# The smallest supercell commensurate with a wavevector

## The condition

**Student:** I want a quantum Monte Carlo simulation cell that can hold a density modulation of wavevector $\mathbf k$. Why can't I keep the primitive cell and put $\mathbf k$ into the twist of the boundary conditions?

**Lecturer:** Under twisted boundary conditions, moving one electron through a lattice vector $\mathbf A$ of the simulation cell multiplies the wavefunction $\Psi$ by a phase $e^{i\boldsymbol\theta\cdot\mathbf A}$. That phase drops out of $|\Psi|^2$, so the density is periodic under every $\mathbf A$, whatever the twist $\boldsymbol\theta$. Its Fourier component at $\mathbf k$ therefore vanishes unless $e^{i\mathbf k\cdot\mathbf A}=1$ for every $\mathbf A$. When this condition holds, we call the cell and the wavevector commensurate.

**Student:** How does that read in integers?

**Lecturer:** Let $\mathbf a_1,\mathbf a_2,\mathbf a_3$ be primitive vectors, and define the reciprocal vectors by $\mathbf a_i\cdot\mathbf b_j=2\pi\delta_{ij}$. Write

$$\mathbf k=\sum_j\kappa_j\mathbf b_j,\qquad \kappa_j=\frac{m_j}{n_j},$$

with each fraction in lowest terms and $n_j\ge1$. An integer component, zero included, has $n_j=1$. Represent the lattice vector $\sum_j t_j\mathbf a_j$ by the integer row $t$, and collect the $\kappa_j$ in a column $\kappa$. The phase of that translation is $e^{2\pi i\,t\kappa}$.

A supercell has edges $\mathbf A_i=\sum_j S_{ij}\mathbf a_j$, where $S$ is an integer matrix with nonzero determinant. It contains $|\det S|$ primitive cells, and we call this number its size. It is commensurate with $\mathbf k$ if and only if

$$S\kappa\in\mathbb Z^3. \tag{1}$$

Two supercells count as the same when their rows generate the same lattice. Different lattices count separately, even if a rotation carries one into the other.

**Student:** For a diagonal matrix, (1) says that $n_j$ divides $S_{jj}$. The smallest size is then $n_1n_2n_3$. With three conditions to meet, how can anything be smaller?

**Lecturer:** Off-diagonal entries let the fractions cancel one another within a row. I will prove two statements. First, the smallest commensurate supercell has size

$$L=\operatorname{lcm}(n_1,n_2,n_3), \tag{2}$$

and it can be written with an upper-triangular matrix. Second, the number of distinct supercells of size $n$, commensurate or not, is

$$f(n)=\sum_{d\mid n}d\,\sigma(d), \tag{3}$$

where $\sigma(d)$ is the sum of the positive divisors of $d$.

## First route: integer row reduction

**Student:** If you search among triangular matrices, you might miss a smaller cell that is not triangular.

**Lecturer:** Every supercell has a triangular basis. We may swap two rows, change the sign of a row, or add an integer multiple of one row to another. Each operation can be undone in integers, so it preserves both the lattice and $|\det S|$.

Run Euclid's algorithm on the first column with these operations, until one nonzero entry is left, and move that row to the top. Do the same for the second column with the lower two rows. The matrix is now upper triangular. No diagonal entry is zero, because the determinant is not, and sign changes make all three positive. Finally, subtract a multiple of row 2 from row 1, and then multiples of row 3 from rows 1 and 2, to reach

$$S=\begin{pmatrix}S_{11}&S_{12}&S_{13}\\0&S_{22}&S_{23}\\0&0&S_{33}\end{pmatrix},\qquad 0\le S_{12}<S_{22},\quad 0\le S_{13},S_{23}<S_{33}. \tag{4}$$

This is the Hermite normal form.

**Student:** Could two different matrices of that form describe one lattice?

**Lecturer:** No. The lattice fixes the diagonal: $S_{11}$ is the smallest positive $t_1$ among its vectors, $S_{22}$ is the smallest positive $t_2$ among those with $t_1=0$, and $S_{33}$ is the smallest positive $t_3$ among those with $t_1=t_2=0$. Two candidates for row 2 then differ by a multiple of row 3, and the range of $S_{23}$ forces that multiple to be zero. Two candidates for row 1 differ by $u$ times row 2 plus $v$ times row 3. The range of $S_{12}$ forces $u=0$, and then the range of $S_{13}$ forces $v=0$.

**Student:** That still leaves six unknown integers in (1).

**Lecturer:** We solve from the bottom row upward, with two facts. Since $m_j$ and $n_j$ are coprime, Bézout's identity gives an integer $u$ with $um_j\equiv1\pmod{n_j}$. Hence the integer multiples of $\kappa_j$, taken modulo 1, run through all multiples of $1/n_j$. Also, for a positive integer $D$, the number $u\kappa_j$ is a multiple of $1/D$ if and only if $n_j$ divides $um_jD$. Dropping the coprime factor $m_j$ and cancelling the common factor of $n_j$ and $D$ gives

$$u\kappa_j\in\frac1D\mathbb Z\quad\Longleftrightarrow\quad\frac{n_j}{\gcd(n_j,D)}\ \text{ divides }\ u. \tag{5}$$

Row 3 requires $S_{33}\kappa_3$ to be an integer, so $S_{33}$ is a multiple of $n_3$.

Row 2 requires $S_{22}\kappa_2+S_{23}\kappa_3$ to be an integer. The second term can supply any multiple of $1/n_3$ and nothing else. A suitable $S_{23}$ therefore exists if and only if $S_{22}\kappa_2$ is a multiple of $1/n_3$. By (5), $S_{22}$ is a multiple of $n_2/\gcd(n_2,n_3)$.

Row 1 requires $S_{11}\kappa_1+S_{12}\kappa_2+S_{13}\kappa_3$ to be an integer. Modulo 1, the last two terms run through the numbers

$$\frac{u}{n_2}+\frac{v}{n_3}=\frac{un_3+vn_2}{n_2n_3}.$$

By Bézout's identity the numerator runs through all multiples of $\gcd(n_2,n_3)$. These numbers are thus the multiples of $1/\ell$, where

$$\ell=\frac{n_2n_3}{\gcd(n_2,n_3)}=\operatorname{lcm}(n_2,n_3).$$

By (5), row 1 can be completed if and only if $S_{11}$ is a multiple of $n_1/\gcd(n_1,\ell)$.

**Student:** You treated the rows separately. Might a small entry in one row force a large one in another?

**Lecturer:** The three conditions share no unknown. The ranges in (4) do link the rows, but we can impose them afterwards by row operations, which preserve (1). So all three minima are reached together:

$$S_{11}=\frac{n_1}{\gcd(n_1,\ell)},\qquad S_{22}=\frac{n_2}{\gcd(n_2,n_3)},\qquad S_{33}=n_3. \tag{6}$$

Their product is

$$\det S=\frac{n_1\ell}{\gcd(n_1,\ell)}=\operatorname{lcm}(n_1,\ell)=L.$$

In any other commensurate normal form, each diagonal entry is a multiple of the one in (6), so the size is a multiple of $L$. That proves (2). The smallest diagonal cell is larger by the factor $n_1n_2n_3/L$, which equals 1 if and only if the denominators are pairwise coprime.

**Student:** Try it on $\kappa=(1/4,\,5/6,\,2/9)^{\mathsf T}$, where no denominator divides another.

**Lecturer:** Here $\ell$ is 18, and (6) gives the diagonal $(2,2,9)$. Row 2 needs $5/3+2S_{23}/9$ to be an integer, so $S_{23}=6$. Row 1 needs $1/2+5S_{12}/6+2S_{13}/9$ to be an integer, so $S_{12}=1$ and $S_{13}=3$. Then

$$S=\begin{pmatrix}2&1&3\\0&2&6\\0&0&9\end{pmatrix},\qquad S\kappa=\begin{pmatrix}2\\3\\2\end{pmatrix}.$$

This cell holds 36 primitive cells, against 216 for the smallest diagonal one.

Compare the smallest diagonal size $n_1n_2n_3$ with the true minimum $L$ as the integer $n_1$ varies in the plot, with $n_2$ held at 6 and $n_3$ at 9. The diagonal size grows in proportion to $n_1$, whereas $L$ reaches the line $n_1\ell$ only when $n_1$ is coprime to $\ell$, and equals $\ell$ whenever $n_1$ divides $\ell$. The ratio of the two sizes is $\gcd(n_2,n_3)\gcd(n_1,\ell)$, which ranges from 3 for the points on that line to 54 at $n_1=\ell$.

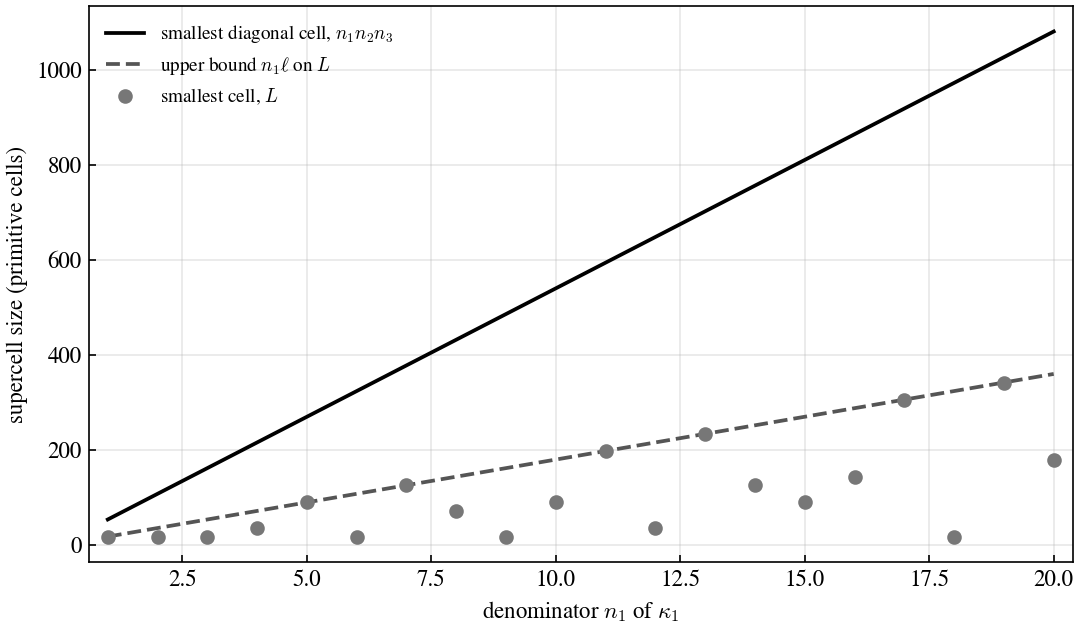

**Student:** And where does a divisor sum come from in (3)?

**Lecturer:** Each lattice has one normal form, so we count matrices (4) with $S_{11}S_{22}S_{33}=n$. For a given diagonal there are $S_{22}$ choices of $S_{12}$, and $S_{33}$ choices each of $S_{13}$ and $S_{23}$. That makes $S_{22}S_{33}^2$ matrices. Put $d=S_{22}S_{33}$. Then $d$ is any divisor of $n$, the entry $S_{33}$ is any divisor of $d$, and $S_{22}S_{33}^2=d\,S_{33}$. Therefore

$$f(n)=\sum_{d\mid n}\ \sum_{S_{33}\mid d}d\,S_{33}=\sum_{d\mid n}d\,\sigma(d).$$

| Size $n$ | 2 | 3 | 4 | 6 | 9 | 12 |
|---|---|---|---|---|---|---|
| $f(n)$ | 7 | 13 | 35 | 91 | 130 | 455 |

## Second route: the group of phases

**Student:** Your proof treats the three axes unequally, yet (2) is symmetric in them. Can you reach it without reducing a matrix?

**Lecturer:** Yes, by studying the phases themselves. I use the lattice basis theorem: a subgroup of finite index in $\mathbb Z^3$ has a basis of three vectors, and its index equals the absolute determinant of that basis. Supercells of size $n$ are then the same thing as subgroups of index $n$. Define

$$\varphi(t)=t\kappa \bmod 1.$$

This map respects addition, so its image $H$ is a group. Every value of $\varphi$ is a multiple of $1/L$, with $L$ the least common multiple of the denominators. Thus $H$ is a subgroup of a cyclic group of order $L$, and by Lagrange's theorem $|H|$ divides $L$.

Lagrange's theorem also says that $|H|$ times any element of $H$ is zero. The elements include $\kappa_1,\kappa_2,\kappa_3$, so each $|H|m_j/n_j$ is an integer. Because the fractions are in lowest terms, each $n_j$ divides $|H|$, and hence $L$ divides $|H|$. Together the two divisibilities give $|H|=L$.

**Student:** That counts the different phases that the wave takes on the lattice. I asked for a number of cells.

**Lecturer:** The two are equal. Let $\Lambda$ be the kernel of $\varphi$, the set of all translations with phase factor 1. The first isomorphism theorem gives

$$\mathbb Z^3/\Lambda\cong H,$$

so $\Lambda$ has index $L$ and is a supercell lattice of that size. A supercell lattice $M$ is commensurate with $\mathbf k$ if and only if it lies inside $\Lambda$. Indices multiply:

$$[\mathbb Z^3:M]=[\mathbb Z^3:\Lambda]\,[\Lambda:M]=L\,[\Lambda:M]. \tag{7}$$

Every commensurate size is therefore a multiple of $L$, and size $L$ forces $M=\Lambda$. This proves (2) again and shows that the smallest commensurate lattice is unique.

**Student:** But the triangular matrix has disappeared. Don't you have to borrow it from the first route?

**Lecturer:** It follows from a chain of subgroups. Let $H_3$ be generated modulo 1 by $\kappa_3$, and $H_2$ by $\kappa_2$ and $\kappa_3$, so that $H_3\subseteq H_2\subseteq H$. The argument that gave $|H|$ gives their orders as $n_3$ and $\ell=\operatorname{lcm}(n_2,n_3)$.

The row $(0,0,n_3)$ lies in $\Lambda$. The quotient $H_2/H_3$ is generated by $\kappa_2$ and has order $\ell/n_3$. So $(\ell/n_3)\kappa_2$ lies in $H_3$, and it is cancelled by $v\kappa_3$ for one $v$ with $0\le v<n_3$. This supplies a row $(0,\ell/n_3,v)$ in $\Lambda$.

Likewise $H/H_2$ is generated by $\kappa_1$ and has order $L/\ell$, so $(L/\ell)\kappa_1$ lies in $H_2$. Each element of $H_2$ can be written in one way as $u\kappa_2+v'\kappa_3$ with $0\le u<\ell/n_3$ and $0\le v'<n_3$, where $u$ selects the coset of $H_3$ and $v'$ the element within it. The pair that cancels $(L/\ell)\kappa_1$ supplies a row $(L/\ell,u,v')$ in $\Lambda$.

These three rows form an upper-triangular matrix of determinant $L$, so by (7) they generate $\Lambda$. Its diagonal $(L/\ell,\ \ell/n_3,\ n_3)$ agrees with (6), and its other entries lie in the ranges (4).

**Student:** The count (3) came from listing matrices. How do you count lattices without a list?

**Lecturer:** By inclusion and exclusion. Let $f(n)$ be the number of subgroups of index $n$, with $f=0$ at non-integer arguments. It is finite, because each such subgroup contains $n\mathbb Z^3$ and the quotient $\mathbb Z^3/n\mathbb Z^3$ is finite.

Fix a prime $p$, and call a lattice $P$ a test lattice if $p\mathbb Z^3\subseteq P\subseteq\mathbb Z^3$. Test lattices correspond to subspaces of $\mathbb Z^3/p\mathbb Z^3$, a three-dimensional vector space over the field of $p$ elements. A subspace of codimension $r$ gives a lattice of index $p^r$. The space has $p^3-1$ nonzero vectors, and each line through the origin contains $p-1$ of them, so the number of lines is

$$w=\frac{p^3-1}{p-1}=1+p+p^2.$$

There are also $w$ planes, since each is the kernel of a nonzero linear form fixed up to a factor. Give each test lattice a weight according to its codimension:

| Codimension $r$ | 0 | 1 | 2 | 3 |
|---|---|---|---|---|
| Number of test lattices | $1$ | $w$ | $w$ | $1$ |
| Weight | $1$ | $-1$ | $p$ | $-p^3$ |

**Student:** Why those weights?

**Lecturer:** They make the following sum vanish. Take a subgroup $M$ whose index $n$ is divisible by $p$, and add the weights of all test lattices that contain $M$. These correspond, with the same codimensions, to the subspaces of $\mathbb Z^3/(M+p\mathbb Z^3)$. Call the dimension of that space $s$.

By Cauchy's theorem, the finite group $\mathbb Z^3/M$ has an element of order $p$. Multiplication by $p$ on this group is then not injective, and so not surjective, which means $s\ge1$. A two-dimensional space has $p+1$ lines, so the three possible sums are

$$\begin{aligned}s=1:&\quad 1-1=0,\\ s=2:&\quad 1-(p+1)+p=0,\\ s=3:&\quad 1-w+pw-p^3=0.\end{aligned}$$

Now add these zeros over all $M$ of index $n$, and exchange the order of summation. A test lattice of index $p^r$ is itself isomorphic to $\mathbb Z^3$, so it contains $f(n/p^r)$ of the subgroups $M$. For every $n$ divisible by $p$ we obtain

$$f(n)-w\,f(n/p)+pw\,f(n/p^2)-p^3f(n/p^3)=0. \tag{8}$$

**Student:** That is a recurrence for one prime at a time. You still need a closed form for general $n$.

**Lecturer:** Write $n=p^e n'$ with $n'$ not divisible by $p$, and form the formal power series $G(z)=\sum_{e\ge0}f(p^en')z^e$. Multiply it by

$$1-wz+pwz^2-p^3z^3=(1-z)(1-pz)(1-p^2z).$$

By (8), every positive power of $z$ cancels, and the constant term is $f(n')$. Hence

$$G(z)=\frac{f(n')}{(1-z)(1-pz)(1-p^2z)}.$$

The coefficient of $z^j$ in $1/[(1-pz)(1-p^2z)]$ is

$$\sum_{i=0}^{j}p^{j-i}p^{2i}=p^j(1+p+\dots+p^j)=p^j\sigma(p^j).$$

Division by $1-z$ forms partial sums of the coefficients, so

$$f(p^en')=f(n')\sum_{j=0}^{e}p^j\sigma(p^j).$$

Remove the primes of $n$ one after another, ending at $f(1)=1$. This makes $f(n)$ a product of such sums, one for each prime. Expanding the product selects one power of each prime, and so produces each divisor $d$ of $n$ once. Since $\sigma$ is multiplicative on coprime arguments, the corresponding term is $d\,\sigma(d)$, which proves (3).

The kernel $\Lambda$ is also isomorphic to $\mathbb Z^3$. By (7), the number of supercells of size $jL$ commensurate with $\mathbf k$ is therefore $f(j)$.

## A charge-density wave in a model layered channel

**Student:** A charge-density wave in a hexagonal layer can combine three wavevectors related by rotation. Does the saving survive?

**Lecturer:** Take a model layered channel crystal with a hexagonal lattice and an assumed lattice constant $a$ of 0.35 nm. Let $\mathbf a_1=a(1,0,0)$ and $\mathbf a_2=a(-1/2,\sqrt3/2,0)$, with $\mathbf a_3$ normal to the layers. Assume a charge-density wave with fractional coordinates $q_1=(1/3,0,0)$.

A rotation through $2\pi/3$ about the normal sends $\mathbf b_1$ to $\mathbf b_2-\mathbf b_1$ and $\mathbf b_2$ to $-\mathbf b_1$. It therefore maps $(\kappa_1,\kappa_2)$ to $(-\kappa_1-\kappa_2,\kappa_1)$, and the partners of $q_1$ are $q_2=(-1/3,1/3,0)$ and $q_3=(0,-1/3,0)$. Each of the three has $L=3$. For $q_1$ and $q_3$ the smallest cell is diagonal. For $q_2$ a diagonal cell needs 9 primitive cells, whereas the rows $(1,1,0)$, $(0,3,0)$, $(0,0,1)$ need 3. Of the 91 supercells of size 6, the number commensurate with $q_2$ is 7.

To hold all three waves at once, a supercell must lie in all three kernels. The first requires $t_1\equiv0$ modulo 3, the second $t_2\equiv t_1$, and the third $t_2\equiv0$. Their intersection is the diagonal $3\times3\times1$ lattice, of size 9. For this threefold pattern no non-diagonal cell is smaller.

**Student:** Then does a threefold pattern rule out any saving?

**Lecturer:** It depends on the wavevector. Assume instead $q'=(1/3,1/3,0)$. Its rotated partner $(-2/3,1/3,0)$ differs from it by the reciprocal lattice vector $-\mathbf b_1$, so all three partners have one kernel, given by $t_1+t_2\equiv0$ modulo 3. The rows $(1,2,0)$, $(0,3,0)$, $(0,0,1)$ generate it. The whole pattern fits in 3 primitive cells, against 9 for a diagonal cell.

**Student:** Do cells of equal size at least keep an electron equally far from its periodic images?

**Lecturer:** No. An in-plane translation has squared length

$$a^2\left(t_1^2-t_1t_2+t_2^2\right)=a^2\left[(t_1+t_2)^2-3t_1t_2\right].$$

For a nonzero translation the bracket is a positive integer. The kernel of $q_2$ contains $(1,1,0)$, for which it equals 1. In the kernel of $q'$ it is a multiple of 3, and $(1,2,0)$ attains 3. In the $3\times3\times1$ lattice it is a multiple of 9, and $(3,0,0)$ attains 9. For the model this gives:

| Wavevectors held | Smallest size | Smallest diagonal size | Nearest in-plane image (nm) |
|---|---|---|---|
| $q_2$ | 3 | 9 | 0.350 |
| $q'$ and its partners | 3 | 9 | 0.606 |
| $q_1,q_2,q_3$ | 9 | 9 | 1.05 |

## What each route assumes

**Student:** Which premises do the two proofs share?

**Lecturer:** Both take a lattice periodic in three directions, a primitive basis, and the criterion (1). Both identify supercells that generate the same lattice. For (2), both take a single wavevector with rational components in lowest terms; several wavevectors require the intersection of their kernels. Neither uses a Hamiltonian, a trial function or a sampling scheme. The results thus apply to any calculation whose density has the periodicity of the supercell. They decide whether a modulation is allowed in the cell, and leave its amplitude undetermined.

**Student:** And what does the first route need beyond that?

**Lecturer:** It needs Euclid's algorithm, Bézout's identity, an ordering of the axes and the ranges chosen in (4). Its proof of the minimum uses the existence of the normal form. Its count also uses the uniqueness of that form, since otherwise one lattice could be counted twice. It delivers the matrix entries through (6) and two congruences.

**Student:** And the second?

**Lecturer:** It needs the lattice basis theorem, the isomorphism theorems, the theorems of Lagrange and Cauchy, and the counting of subspaces over a finite field. It presupposes no normal form, and an ordering of the axes enters at the optional step of writing down a triangular basis. It shows that $L$ is the number of distinct phases on the lattice, which is independent of the primitive basis. The diagonal size $n_1n_2n_3$ lacks that property: $q_2$ has the coordinates of $q_1$ in a rotated basis, yet their diagonal sizes are 9 and 3.

**Student:** Could either route drop the assumption that the components are rational?

**Lecturer:** No. If $S\kappa$ is an integer column, multiplying by the adjugate of $S$ shows that $(\det S)\,\kappa$ is an integer column too. A wavevector with an irrational component therefore has no commensurate supercell. Nor does closeness to a simple fraction bound the size. For a positive integer $j$, the wavevector $(j/(3j+1),0,0)$ is in lowest terms and has $L=3j+1$. As $j$ grows it approaches $q_1$, which fits in 3 primitive cells, while its own smallest supercell grows without bound.